\section*{Matthiessen bound for Al$_2$O$_3$ on Ge: a wrong attempt and its repair}

\subsection*{Problem and conventions}

A Ge channel has the low-field mobility $\mu_{\rm ref}=400$ cm$^2$/(V\,s) under a reference dielectric, and $\mu_{\rm tot}=250$ cm$^2$/(V\,s) when an Al$_2$O$_3$ film takes the place of that dielectric. The film brings a new scattering mechanism, which acting alone would give the mobility $\mu_{\rm add}$. The extracted mobility is defined by
\begin{equation}
\frac{1}{\mu_{\rm ext}}=\frac{1}{\mu_{\rm tot}}-\frac{1}{\mu_{\rm ref}} .
\label{eq:ext}
\end{equation}
Find a lower bound on $\mu_{\rm add}$ and check it in the model below.

Write the linearised Boltzmann equation as $C\phi=X$, where $\phi$ is the deviation from equilibrium and $X$ the driving term. The collision operator $C$ is symmetric and positive definite in a real inner product, normalised so that the mobility is
\begin{equation}
\mu[C]=\langle X,C^{-1}X\rangle .
\label{eq:mu}
\end{equation}
Two such operators, with the same $X$ and the same inner product, obey the inequality proved in part 4:
\begin{equation}
\frac{1}{\mu[C_1+C_2]}\ge\frac{1}{\mu[C_1]}+\frac{1}{\mu[C_2]} .
\label{eq:lemma}
\end{equation}

\emph{Model.} Nondegenerate carriers of mass $m$ and charge magnitude $e$ occupy one isotropic parabolic band. They form a sheet of zero thickness between a Ge half-space and a dielectric half-space. Scattering is elastic, and free-carrier screening is omitted. The reference mechanisms are an energy-independent one and Born scattering by fixed, uncorrelated charges $e$ of areal density $N$ in the sheet. The added mechanism is energy independent. The film leaves $m$, $N$, the temperature $T$ and the energy-independent reference rate unchanged.

The compiled static permittivities are $\varepsilon_{\rm Ge}=16.2$ (Ioffe Institute) and $\varepsilon_{\rm f}=11.614$ (corundum along the $c$ axis, Stokey 2021); the model assigns the latter to an isotropic film. The reference dielectric has the assumed permittivity $\varepsilon_{\rm r}=4$. In the reference stack, the ratio of the Coulomb rate to the energy-independent rate at the energy $k_BT$ has the assumed value $\beta=1$. Results that use these parameters belong to the model.

\subsection*{1. The wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} The film adds a scattering mechanism with a symmetric positive operator $C_{\rm add}$, so the attempt writes
\begin{equation}
C_{\rm tot}=C_{\rm ref}+C_{\rm add}\qquad\text{(wrong)}.
\label{eq:w1}
\end{equation}
Inequality \eqref{eq:lemma} then gives
\begin{equation}
\frac{1}{\mu_{\rm tot}}\ge\frac{1}{\mu_{\rm ref}}+\frac{1}{\mu_{\rm add}}\qquad\text{(wrong)},
\label{eq:w2}
\end{equation}
and with definition \eqref{eq:ext} the answer is
\begin{equation}
\mu_{\rm add}\ge\mu_{\rm ext}=667\ \mathrm{cm^2/(V\,s)}\qquad\text{(wrong)}.
\label{eq:w3}
\end{equation}

\subsection*{2. The symptom}

Put the answer back into the model. Let $x=E/k_BT$, with $E$ the kinetic energy, and let $\tau$ be the momentum relaxation time. Then $X=1$, the operator $C$ is multiplication by $r(x)=m/(e\tau)$, and
\begin{equation}
\langle f,g\rangle=\int_0^\infty x e^{-x}fg\,dx,\qquad
\mu=\int_0^\infty\frac{x e^{-x}}{r(x)}\,dx .
\label{eq:model}
\end{equation}

A charge in the plane between Ge and a dielectric of permittivity $\varepsilon_{\rm d}$ is screened by the mean $\bar\varepsilon=(\varepsilon_{\rm Ge}+\varepsilon_{\rm d})/2$. The two-dimensional Fourier transform of its interaction with a carrier has the magnitude $V(q)=e^2/(2\varepsilon_0\bar\varepsilon q)$. For wave number $k$ and scattering angle $\theta$, $q^2=2k^2(1-\cos\theta)$, and the golden rule gives
\begin{equation}
\frac{1}{\tau_{\rm C}}=\frac{Nm}{2\pi\hbar^3}\int_0^{2\pi}V(q)^2(1-\cos\theta)\,d\theta
=\frac{Ne^4}{16\hbar\varepsilon_0^2\bar\varepsilon^2E}.
\end{equation}
The film therefore multiplies the Coulomb rate by
\begin{equation}
s=\left(\frac{\varepsilon_{\rm Ge}+\varepsilon_{\rm r}}{\varepsilon_{\rm Ge}+\varepsilon_{\rm f}}\right)^2=0.527.
\end{equation}
With a constant $a$, $b=\beta a$ and $r_{\rm add}=1/\mu_{\rm add}$, the two stacks have
\begin{equation}
r_{\rm ref}=a+\frac{b}{x},\qquad r_{\rm tot}=a+r_{\rm add}+\frac{sb}{x}.
\label{eq:rates}
\end{equation}
Both mobilities follow from $x^2/(x+z)=x-z+z^2/(x+z)$, which gives
\begin{equation}
G(z)=\int_0^\infty\frac{x^2e^{-x}}{x+z}\,dx=1-z+z^2e^zE_1(z),
\end{equation}
where $E_1(z)=\int_z^\infty e^{-t}\,dt/t$. The reference mobility $\mu_{\rm ref}=G(\beta)/a$ fixes $a=14.9$ V\,s/m$^2$, and
\begin{equation}
\mu_{\rm tot}=\frac{1}{a+r_{\rm add}}\,G\!\left(\frac{sb}{a+r_{\rm add}}\right).
\label{eq:tot}
\end{equation}

By \eqref{eq:model}, $\mu_{\rm tot}$ falls strictly as $r_{\rm add}$ grows. The answer \eqref{eq:w3} requires $r_{\rm add}\le 15$ V\,s/m$^2$, so \eqref{eq:tot} gives $\mu_{\rm tot}\ge 277$ cm$^2$/(V\,s). This exceeds the given 250 cm$^2$/(V\,s): \emph{no value of $\mu_{\rm add}$ allowed by the attempt reproduces the data.}

The limit $r_{\rm add}\to0$ points to the cause. There \eqref{eq:tot} tends to
\begin{equation}
\mu'_{\rm ref}=\frac{G(s\beta)}{a}=484\ \mathrm{cm^2/(V\,s)}>\mu_{\rm ref},
\label{eq:refp}
\end{equation}
whereas \eqref{eq:w2} forbids any rise of the mobility above $\mu_{\rm ref}$.

\subsection*{3. The faulty line}

The fault is \eqref{eq:w1}, which carries $C_{\rm ref}$ into the new stack although the film changes the screening of the reference mechanisms. From \eqref{eq:rates},
\begin{equation}
r_{\rm tot}-r_{\rm ref}=r_{\rm add}-\frac{(1-s)b}{x}.
\end{equation}
This difference is not $r_{\rm add}$. It is also negative for $x<(1-s)b/r_{\rm add}$, so $C_{\rm tot}-C_{\rm ref}$ is not a positive operator and cannot serve as $C_2$ in \eqref{eq:lemma}.

\subsection*{4. The mended derivation}

First prove \eqref{eq:lemma}. For $i=1,2$, the form $\langle f,C_ig\rangle$ is an inner product. The Cauchy--Schwarz inequality in that product, applied to any $\phi$ and to $C_i^{-1}X$, reads
\begin{equation}
\langle\phi,X\rangle^2\le\langle\phi,C_i\phi\rangle\,\mu[C_i].
\end{equation}
Choose $\phi=(C_1+C_2)^{-1}X$ and write $\mu=\mu[C_1+C_2]$. By \eqref{eq:mu}, $\langle\phi,X\rangle=\mu$, and
\begin{equation}
\mu=\langle\phi,C_1\phi\rangle+\langle\phi,C_2\phi\rangle
\ge\mu^2\left(\frac{1}{\mu[C_1]}+\frac{1}{\mu[C_2]}\right).
\end{equation}
Division by $\mu^2$ gives \eqref{eq:lemma}.

Now split the operator into the parts that act in the stack with the film:
\begin{equation}
C_{\rm tot}=C'_{\rm ref}+C_{\rm add}.
\end{equation}
Here $C'_{\rm ref}$ describes the reference mechanisms as screened with the film present. In the model it is multiplication by $r'_{\rm ref}=a+sb/x$, and its mobility is $\mu'_{\rm ref}$ of \eqref{eq:refp}. Both parts are symmetric and positive definite and share the same $X$, so \eqref{eq:lemma} gives $1/\mu_{\rm tot}\ge1/\mu'_{\rm ref}+1/\mu_{\rm add}$. The correct bound is
\begin{equation}
\boxed{\;\mu_{\rm add}\ge\mu'_{\rm ext}=\left(\frac{1}{\mu_{\rm tot}}-\frac{1}{\mu'_{\rm ref}}\right)^{-1}\;}
\label{eq:right}
\end{equation}
If the film adds $C_{\rm add}$ and changes nothing else, then $\mu'_{\rm ref}=\mu_{\rm ref}$ and \eqref{eq:right} reduces to $\mu_{\rm ext}\le\mu_{\rm add}$.

To see when that simpler inequality survives a change of screening, define the Matthiessen excess $\delta$ and the screening shift $\Delta$:
\begin{equation}
\delta=\frac{1}{\mu_{\rm tot}}-\frac{1}{\mu'_{\rm ref}}-\frac{1}{\mu_{\rm add}}\ge0,\qquad
\Delta=\frac{1}{\mu_{\rm ref}}-\frac{1}{\mu'_{\rm ref}} .
\end{equation}
Subtraction gives
\begin{equation}
\frac{1}{\mu_{\rm ext}}-\frac{1}{\mu_{\rm add}}=\delta-\Delta .
\label{eq:balance}
\end{equation}
For positive $\mu_{\rm ext}$, the statement $\mu_{\rm ext}\le\mu_{\rm add}$ is thus equivalent to $\delta\ge\Delta$.

\subsection*{5. The size of the error}

Since \eqref{eq:tot} is strictly monotonic, the given $\mu_{\rm tot}$ determines a single root, $r_{\rm add}=18.8$ V\,s/m$^2$. The three mobilities compare as follows.

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value in cm$^2$/(V\,s)\\
\hline
Wrong lower bound $\mu_{\rm ext}$ & 667 \\
Model value $\mu_{\rm add}=1/r_{\rm add}$ & 533 \\
Correct lower bound $\mu'_{\rm ext}$ & 517 \\
\hline
\end{tabular}
\end{center}

The wrong bound is 29\% above the correct one and 25\% above the mobility that it should bound from below. The correct bound lies 2.9\% below that mobility. In \eqref{eq:balance}, the screening shift $\Delta=4.33$ V\,s/m$^2$ exceeds $\delta=0.56$ V\,s/m$^2$: the weakened Coulomb scattering hides part of the added scattering.

As a control, set $s=1$ and keep the two given mobilities. The root of \eqref{eq:tot} then gives $\mu_{\rm add}=707$ cm$^2$/(V\,s), above $\mu_{\rm ext}$, as \eqref{eq:right} demands for unchanged screening.

The correct bound $\mu'_{\rm ext}$ stays below the model value $\mu_{\rm add}$ at every film permittivity in the figure, whereas the wrong bound $\mu_{\rm ext}$ does so only near the control case $\varepsilon_{\rm f}=\varepsilon_{\rm r}=4$, up to the crossing at which $\delta=\Delta$. The curves keep $\mu_{\rm tot}=250$ cm$^2$/(V\,s), $\mu_{\rm ref}=400$ cm$^2$/(V\,s) and $\beta=1$ fixed, and \eqref{eq:tot} is solved anew at each $\varepsilon_{\rm f}$. The Al$_2$O$_3$ film lies well beyond the crossing.

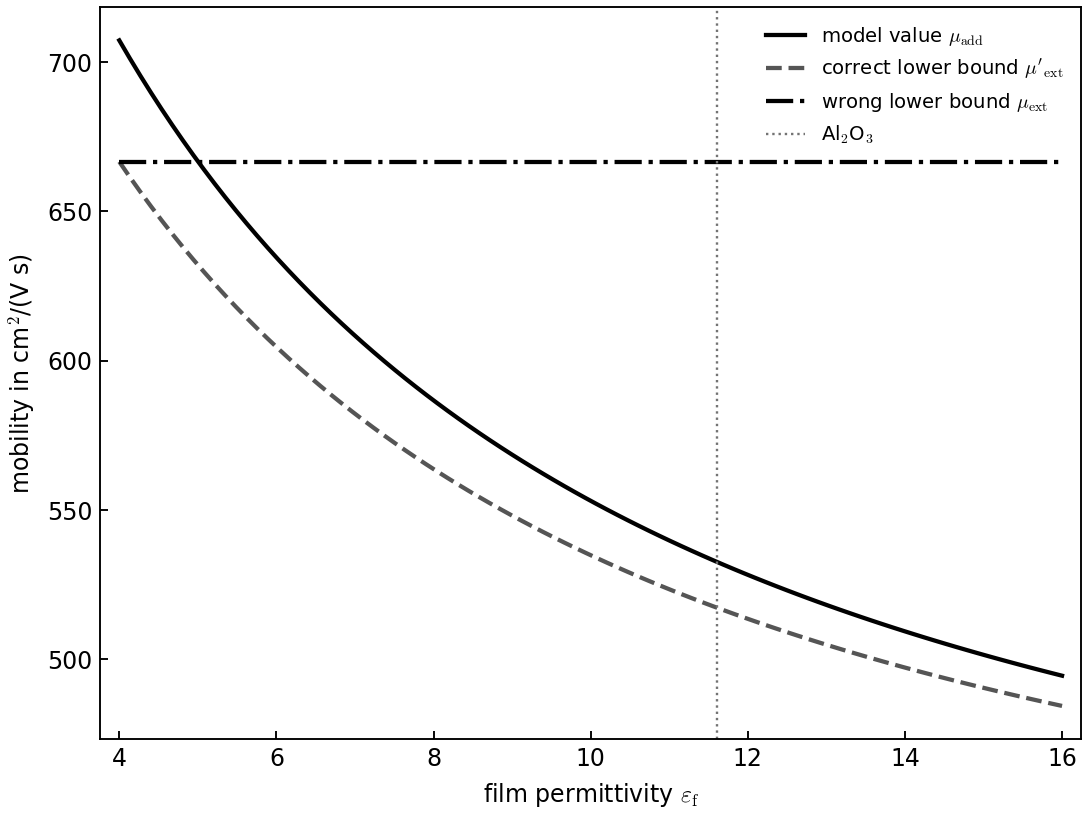

Finally, a bound free of the assumed $\beta$ follows from $s<1$. Since $r'_{\rm ref}\ge s\,r_{\rm ref}$ at every energy, \eqref{eq:model} gives $\mu'_{\rm ref}\le\mu_{\rm ref}/s$. Inserting this in \eqref{eq:right} yields, for any $\beta$,
\begin{equation}
\mu_{\rm add}\ge\left(\frac{1}{\mu_{\rm tot}}-\frac{s}{\mu_{\rm ref}}\right)^{-1}=373\ \mathrm{cm^2/(V\,s)} .
\end{equation}